# Uniform light in a thick resist film

**System.** Model oxime sulfonate photoacid generator (PAG) in a thick resist, exposed at 365 nm.

**Result under study.** For intensity uniform over the film,

$$H=P_0\left[1-e^{-CE}\right],\qquad C=\frac{10^3\ln(10)\,\varepsilon\,\phi\,\lambda}{N_A h c}.$$

**Assumption examined.** One dose $E$ serves all depths.

## Conventions and premises

- $P_0$: initial PAG concentration, mol/L. $H$: concentration of acid formed, mol/L.
- $\varepsilon$: decadic molar absorptivity, L/(mol cm). $\phi$: acids formed per photon absorbed by the PAG.
- $E$: local dose, J/cm². $C$: cm²/J. $\lambda$ and $hc$ use the same length unit.
- Each PAG molecule lost gives one acid. No other loss of PAG, no sensitisation, no diffusion during exposure.
- $\varepsilon$ and $\phi$ stay constant during exposure.
- Parallel beam at normal incidence; no scattering, no reflection from the back face.
- $z$ runs from the top face ($z=0$) to the bottom ($z=d$). $E_0$ is the dose just inside the top face.
- Resin and photoproducts are transparent at first. Resin absorption is added near the end.

## Where the assumption enters

Absorption cross-section per molecule, in cm²:

$$\sigma=\frac{10^3\ln(10)\,\varepsilon}{N_A}.$$

The factor $10^3$ converts litres to cm³; $\ln 10$ converts the decadic to the natural law.

At local intensity $I$, a PAG molecule absorbs $\sigma I\lambda/(hc)$ photons per unit time. A fraction $\phi$ of these gives acid:

$$\frac{\partial P}{\partial t}=-\phi\,\sigma\,\frac{\lambda}{hc}\,I P=-C I P.$$

With $E(z,t)=\int_0^t I(z,t')\,dt'$,

$$P=P_0e^{-CE(z,t)},\qquad H=P_0\left[1-e^{-CE(z,t)}\right].$$

So far nothing requires uniform light: the law holds at each depth with its own dose. The assumption enters when $E(z,t)$ is replaced by $E_0$ at all $z$.

## Dropping it: an equation for the dose

The PAG that makes acid also attenuates the beam:

$$\frac{\partial I}{\partial z}=-a\,\frac{P}{P_0}\,I,\qquad a=\ln(10)\,\varepsilon P_0\quad(\text{in cm}^{-1}).$$

Integrate over time at fixed $z$, using $I\,dt=dE$:

$$\frac{\partial E}{\partial z}=-a\int_0^{E}e^{-CE'}dE'=-\frac{a}{C}\left(1-e^{-CE}\right).$$

Define $x=CE$, $x_0=CE_0$ and the initial optical thickness $\tau=ad$ (natural logarithm). Then

$$\frac{dx}{dz}=-a\left(1-e^{-x}\right),\qquad x(0)=x_0.$$

## First correction

Hold $x_0$ fixed and expand in $\tau$. To first order the right side is evaluated at $x_0$:

$$x(z)=x_0-az\left(1-e^{-x_0}\right)+O(\tau^2).$$

Let $h=H/P_0$ and $h_0=1-e^{-x_0}$. Since $dh/dx=e^{-x}$,

$$h(z)=h_0\left[1-az\,e^{-x_0}\right]+O(\tau^2).$$

Average over depth, with $\langle z\rangle=d/2$:

$$\boxed{\;\bar h=h_0\left[1-\frac{\tau}{2}e^{-x_0}\right]+O(\tau^2)\;}$$

Consequences:

- Relative correction to the mean acid: $-\tfrac12\tau e^{-x_0}$.
- At the bottom face it is $-\tau e^{-x_0}$, twice the mean.
- As $x_0\to0$ the mean correction tends to $-\tau/2$. It shrinks in magnitude as dose grows.

**Effect on a fitted constant.** Suppose $C_{\rm app}$ is extracted from the mean acid by $\bar h=1-e^{-C_{\rm app}E_0}$. From the boxed result,

$$1-\bar h=e^{-x_0}\left[1+\frac{\tau}{2}h_0\right]+O(\tau^2).$$

Taking the logarithm,

$$\frac{C_{\rm app}}{C}=1-\frac{\tau}{2}\,\frac{1-e^{-x_0}}{x_0}+O(\tau^2).$$

At known $\varepsilon$, $C$ is proportional to $\phi$, so the inferred quantum yield is low by the same factor.

**Extra dose.** To restore the mean acid $P_0h_0$, raise the top dose by

$$\Delta E=\frac{\tau h_0}{2C}+O(\tau^2).$$

## Closed solution as a check

Put $u=e^x-1$. Then $du/dz=e^x\,dx/dz=-au$, so

$$u(z)=\left(e^{x_0}-1\right)e^{-az}.$$

With $h=u/(1+u)$ and $dz=-du/(au)$,

$$\bar h=\frac1\tau\int_{u(d)}^{u(0)}\frac{du}{1+u}
=\frac1\tau\left\{x_0-\ln\left[1+\left(e^{x_0}-1\right)e^{-\tau}\right]\right\}.$$

Its expansion in $\tau$ returns the boxed result.

## Size in the setting

Given: thickness 20 µm, dose $E_0$ = 0.1 J/cm², wavelength 365 nm.

Assumed parameters of the model: $\varepsilon$ = 3000 L/(mol cm), $\phi$ = 0.2, $P_0$ = 0.02 mol/L.

1. Exposure constant: $C$ = 4.22 cm²/J.
2. Reduced dose: $x_0$ = 0.422.
3. Uniform-light acid fraction: $h_0$ = 0.344.
4. Optical thickness: $\tau$ = 0.276.
5. First correction to the mean acid: −9.06 %.
6. Closed solution: −8.78 %.
7. Fitted constant, first order: $C_{\rm app}/C$ = 0.887.
8. Extra top dose, first order: 11.3 mJ/cm².

Same model and dose, other thicknesses:

| $d$ (µm) | $\tau$ | first correction (%) | closed solution (%) |
|---|---|---|---|
| 10 | 0.138 | −4.53 | −4.46 |
| 20 | 0.276 | −9.06 | −8.78 |
| 40 | 0.553 | −18.1 | −16.9 |

In all three rows the first correction overstates the loss of acid.

The first correction falls along a straight line, while the closed solution bends away above it, and the gap widens as the film thickens. Both curves give the change of the mean acid relative to uniform light against thickness $d$, with $E_0$ = 0.1 J/cm², $\varepsilon$ = 3000 L/(mol cm), $\phi$ = 0.2, $P_0$ = 0.02 mol/L and a wavelength of 365 nm held fixed.

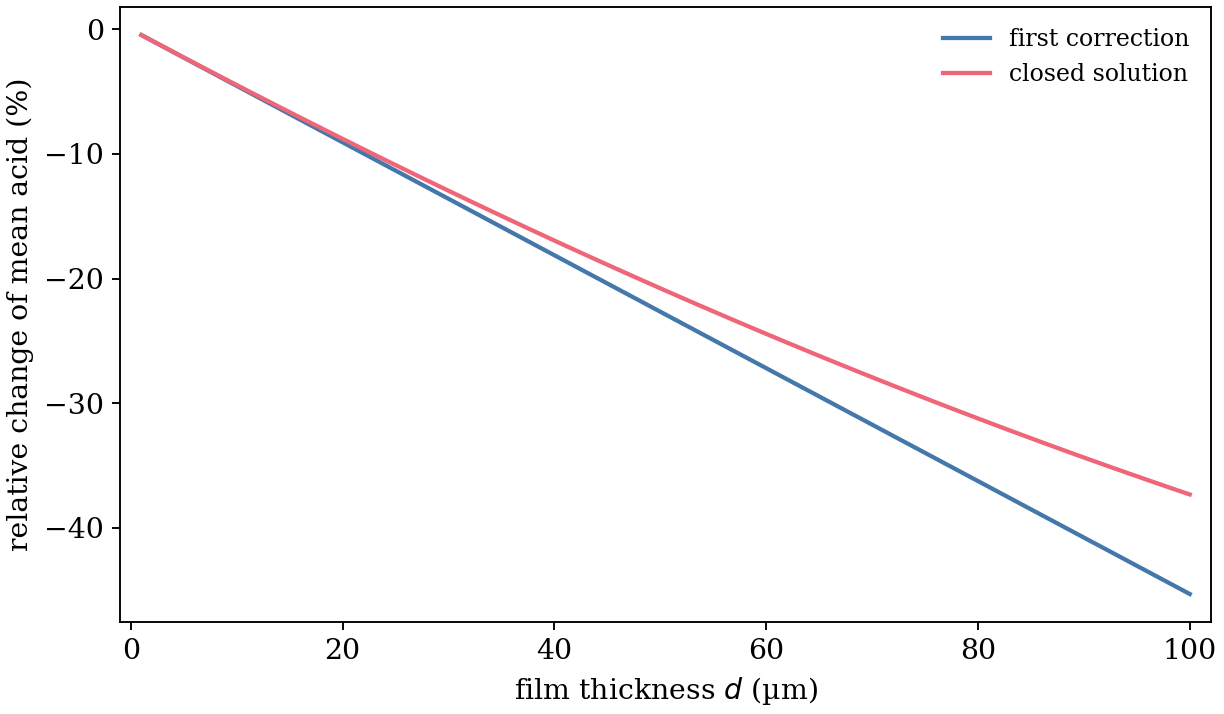

## If the resin absorbs too

Let the resin add a constant absorption coefficient $b$ (natural logarithm) that exposure does not change. Photons absorbed by the resin give no acid. The beam equation gains $-bI$, hence

$$\frac{dx}{dz}=-a\left(1-e^{-x}\right)-bx.$$

The same first-order step, now in both $ad$ and $bd$, gives

$$\frac{\bar h-h_0}{h_0}=-\frac{e^{-x_0}}{2}\left[ad+bd\,\frac{x_0}{1-e^{-x_0}}\right].$$

The resin term carries the factor $x_0/(1-e^{-x_0})>1$ for $x_0>0$: the PAG bleaches during exposure, the resin does not.

With an assumed $b$ = 0.005 µm⁻¹ and thickness 20 µm, the resin contributes −4.02 %. The total first correction becomes −13.1 %.

**Summary.** The constant $C$ is a local property and survives in a thick film. What changes is the dose it multiplies: $E(z)$ in place of $E_0$.